**Beside "let $u$ be a normalised bound state": the premises.** Work on $r\ge 0$ with s waves and units in which the energy is $E=k^2$:

$$-\psi''+U\psi=E\psi,\qquad \psi(0)=0 .$$

Let $U$ be real, continuous, and zero for $r>a$. Primes denote $d/dr$. For each real $E$, let $\varphi$ be the regular solution, fixed by $\varphi(0)=0$ and $\varphi'(0)=1$. Every solution that vanishes at the origin is a multiple of it. For $k>0$ and $r>a$,

$$\varphi=A\sin(kr+\delta),\qquad A\neq0,$$

which defines the phase shift $\delta(k)$ modulo $\pi$.

Let $u$ be a real bound state at $E_b$ with $\int_0^\infty u^2dr=1$. Outside $a$, a solution with $E\ge0$ is either sinusoidal or linear in $r$, and neither is square integrable. Hence $E_b=-\kappa_b^2<0$, and $u$ is proportional to $e^{-\kappa_b r}$ there. Define

$$I(r)=\int_0^r u^2ds,\qquad D=1+\lambda I,\qquad U_\lambda=U-2(\ln D)'' .$$

**Beside "$\lambda>-1$": why the new potential has no pole.** The function $I$ starts at 0, never decreases and tends to 1. Therefore $D\ge\min(1,1+\lambda)>0$. Since $I'=u^2$,

$$(\ln D)'=\frac{\lambda u^2}{D},\qquad U_\lambda=U-\frac{4\lambda uu'}{D}+\frac{2\lambda^2u^4}{D^2}. \tag{1}$$

So $U_\lambda$ is real, continuous and bounded. The Hamiltonian with $\psi(0)=0$ is self-adjoint, and its levels are real.

**Beside "the solutions transform accordingly": the missing calculation.** Put $v=u/D$ and $J(r)=\int_0^r u\varphi\,ds$. The claim is that

$$\varphi_\lambda=\varphi-\lambda vJ \tag{2}$$

solves the equation with $U_\lambda$ at the same $E$. First differentiate $v$ twice:

$$v''=\frac{u''}{D}-\frac{4\lambda u^2u'}{D^2}+\frac{2\lambda^2u^5}{D^3}=(U_\lambda-E_b)v .$$

The last step uses $u''=(U-E_b)u$ and (1). Next, the two original equations give

$$(u'\varphi-u\varphi')'=u''\varphi-u\varphi''=(E-E_b)u\varphi .$$

Both functions vanish at the origin, so integration yields

$$(E-E_b)J=u'\varphi-u\varphi' . \tag{3}$$

Now differentiate (2) twice, with $J'=u\varphi$ and $J''=u'\varphi+u\varphi'$, and subtract $(U_\lambda-E)\varphi_\lambda$:

$$\begin{aligned}
\varphi_\lambda''-(U_\lambda-E)\varphi_\lambda
&=(U-U_\lambda)\varphi-\lambda\big[(E-E_b)vJ+2uv'\varphi+vu'\varphi+vu\varphi'\big]\\
&=(U-U_\lambda)\varphi-2\lambda(uv)'\varphi .
\end{aligned}$$

The second line follows from (3), which cancels the terms in $\varphi'$. By definition $U-U_\lambda=2(\ln D)''=2\lambda(uv)'$, so the right side is zero.

At the origin $v=J=0$. Hence $\varphi_\lambda(0)=0$ and $\varphi_\lambda'(0)=1$: equation (2) gives the regular solution of the new problem at every real $E$.

**Beside "the phase shifts are unchanged": compare at large $r$.** Take $k>0$. Then $\varphi$ is bounded and $u$ is integrable, so $J$ is bounded. Since $D$ is bounded away from zero, $\lambda uJ/D=O(e^{-\kappa_b r})$. Thus $\varphi_\lambda-\varphi\to0$, and both solutions have the same $A$ and the same $\delta$.

**Beside "and so are the levels": no level is lost or added.** A level exists at $E$ precisely when the regular solution is square integrable. Check each range of $E$.

- For $E>0$, $\varphi_\lambda$ tends to a sinusoid of nonzero amplitude. There is no level.
- For $E=0$, $\varphi=\alpha+\beta r$ outside $a$, with $\alpha,\beta$ not both zero. Here $J$ is bounded because $\int|u|(1+r)dr$ converges, so $\varphi_\lambda-\varphi\to0$. There is no level.
- For $E=-\kappa^2<0$, $\varphi=\alpha e^{\kappa r}+\beta e^{-\kappa r}$ outside $a$. If $\alpha=0$, $E$ is an old level; $J$ is bounded, $\varphi_\lambda$ decays exponentially, and $E$ is a new level too. If $\alpha\ne0$, then $|\varphi|\le Ce^{\kappa r}$ for some constant $C$, which gives $J=O(e^{\kappa r})$. The correction in (2) is $O(e^{(\kappa-\kappa_b)r})$, so $e^{-\kappa r}\varphi_\lambda\to\alpha$ and there is no level.

The two sets of levels coincide.

**Beside "a one-parameter family": what $\lambda$ changes.** At $E_b$, replacing $\varphi$ by $u$ in (2) gives $u-\lambda uI/D=u/D$. For $\lambda\ne0$ its norm follows from $D'=\lambda u^2$:

$$\int_0^\infty\frac{u^2}{D^2}dr=\frac1\lambda\left(1-\frac1{1+\lambda}\right)=\frac1{1+\lambda}. \tag{4}$$

For $\lambda=0$ the norm is 1, in agreement with the same formula. The normalised state is $\sqrt{1+\lambda}\,u/D$, with slope $\sqrt{1+\lambda}\,u'(0)$ at the origin. Since $u'(0)\neq0$, different $\lambda$ give different slopes and hence different potentials. Phase shifts and levels together do not determine $U$; the slope of the normalised bound state distinguishes the members of this family.

**Beside "now use $u=\sin k_0r$": the conditions on $\lambda$ change.** Set $U=0$, $k_0>0$, and replace $E_b$ by $k_0^2$. This $u$ is not normalisable, and

$$I=\frac r2-\frac{\sin 2k_0r}{4k_0},\qquad D=1+\lambda I .$$

Now $\lambda$ is an inverse length. Because $I$ grows without bound, a negative $\lambda$ would make $D$ vanish at some $r$. Require $\lambda>0$; then $D\ge1$. The derivation of (2) and (3) used the differential equations and the values at the origin, not the normalisation, so both formulas remain valid.

**Beside "a level appears at $k_0^2$": the norm is finite.** The regular solution at $k_0^2$ is proportional to $u/D$, and

$$\int_0^R\frac{u^2}{D^2}dr=\frac1\lambda\left(1-\frac1{D(R)}\right)\longrightarrow\frac1\lambda .$$

The normalised bound state is therefore $\sqrt\lambda\,\sin(k_0r)/D$. The probability of finding the particle within $R$ is

$$P(R)=1-\frac1{D(R)}. \tag{5}$$

**Beside "nothing else happens": the other energies.** Use (3) with $E_b$ replaced by $k_0^2$, and $1/D=O(1/r)$.

- For $k>0$, $k\ne k_0$, $\varphi=\sin(kr)/k$ and $J$ is bounded. Hence $\varphi_\lambda=\varphi+O(1/r)$: the phase shift remains zero modulo $\pi$, and there is no level.
- For $E=0$, $\varphi=r$ and $J=O(r)$. Hence $\varphi_\lambda=r+O(1)$, and there is no level.
- For $E=-\kappa^2<0$, $\varphi=\sinh(\kappa r)/\kappa$ and $J=O(e^{\kappa r})$. The correction is $O(e^{\kappa r}/r)$, so $\varphi_\lambda$ still grows, and there is no level.

The transformation inserts one level, at $E=k_0^2$, inside the continuum.

**Beside "the tail": where the factor 4 comes from.** With $2uu'=k_0\sin2k_0r$, equation (1) becomes

$$U_\lambda=-\frac{2\lambda k_0\sin2k_0r}{D}+\frac{2\lambda^2\sin^4k_0r}{D^2}. \tag{6}$$

Since $D=\lambda r/2+O(1)$, we have $1/D=2/(\lambda r)+O(1/r^2)$. Therefore

$$U_\lambda=-\frac{4k_0\sin 2k_0r}{r}+O\!\left(\frac1{r^2}\right).$$

The parameter $\lambda$ cancels from the leading tail. Its spatial period is $\pi/k_0$.

**Beside "above the barriers": a sufficient condition.** Because $D\ge1$, (6) gives $U_\lambda\le2\lambda k_0+2\lambda^2$. If this bound is below $k_0^2$, the bound state lies above the potential at every $r$.

**Numerical comment: an AlInAs/GaInAs superlattice model.** Let $r$ be the coordinate along the growth axis of a graded superlattice, with no in-plane momentum. The model assumes one conduction band, a uniform effective mass $m$ of 0.05 electron masses, and an impenetrable wall at $r=0$. Its band edge is assumed to follow $V(r)=\hbar^2U_\lambda(r)/(2m)$, measured from the limit at large $r$, with an assumed $\lambda$ of 0.1 nm$^{-1}$. Place the state 200 meV above that limiting band edge.

From $E_0=\hbar^2k_0^2/(2m)$,

$$k_0=\frac{\sqrt{2mE_0}}{\hbar},$$

which is 0.512 nm$^{-1}$. The tail period $\pi/k_0$ is 6.13 nm. The upper bound on the barriers, $\hbar^2(2\lambda k_0+2\lambda^2)/(2m)$, is 93.3 meV. This is below $E_0$, so the state lies above every barrier of the model.

Energy is plotted against the distance $r$ from the wall for $\lambda=$ 0.1 nm$^{-1}$, $m=$ 0.05 electron masses and $E_0=$ 200 meV; the wave function $\sin(k_0r)/D$ is drawn about its level $E_0$ on an arbitrary vertical scale. The band edge oscillates about zero and stays below both the upper bound and the level. The oscillations of the wave function nevertheless shrink with distance.

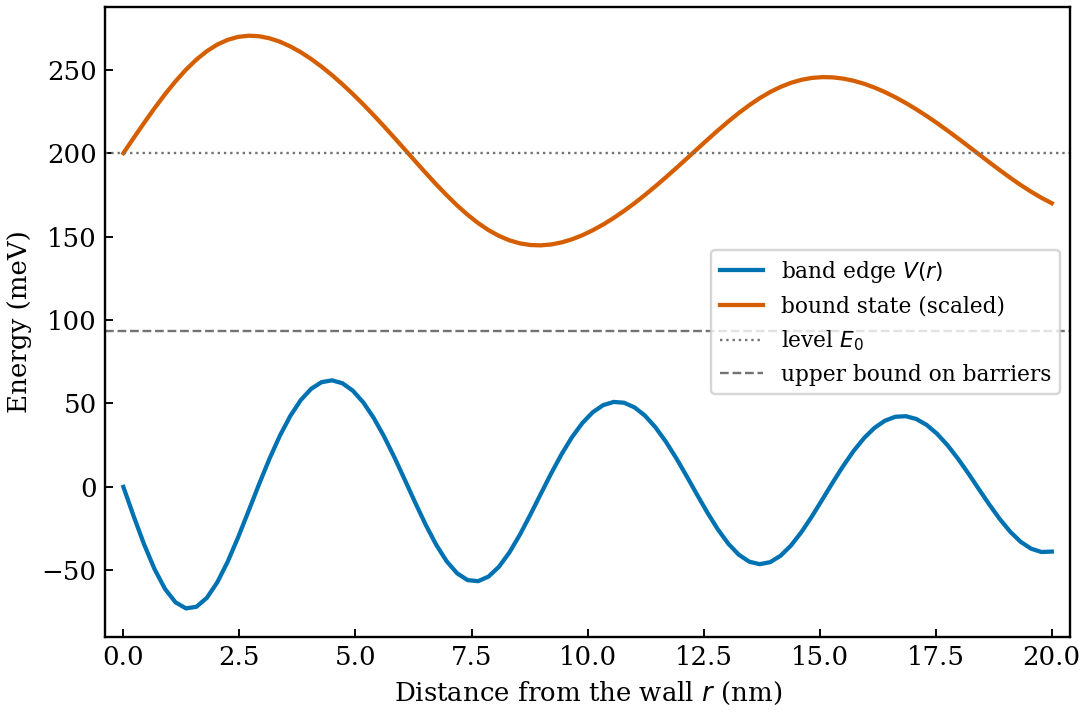

Take the first $N=$ 30 periods, a length $R=N\pi/k_0$ of 184 nm. There $\sin2k_0R=0$, and (5) gives

$$P(R)=1-\frac1{1+\lambda N\pi/(2k_0)} .$$

At this distance the amplitude of the leading tail, $4\hbar^2k_0/(2mR)=4E_0/(N\pi)$, is 8.49 meV. In the infinite model profile, **the first 30 periods contain 90.2 percent of the probability of the bound state in the continuum**.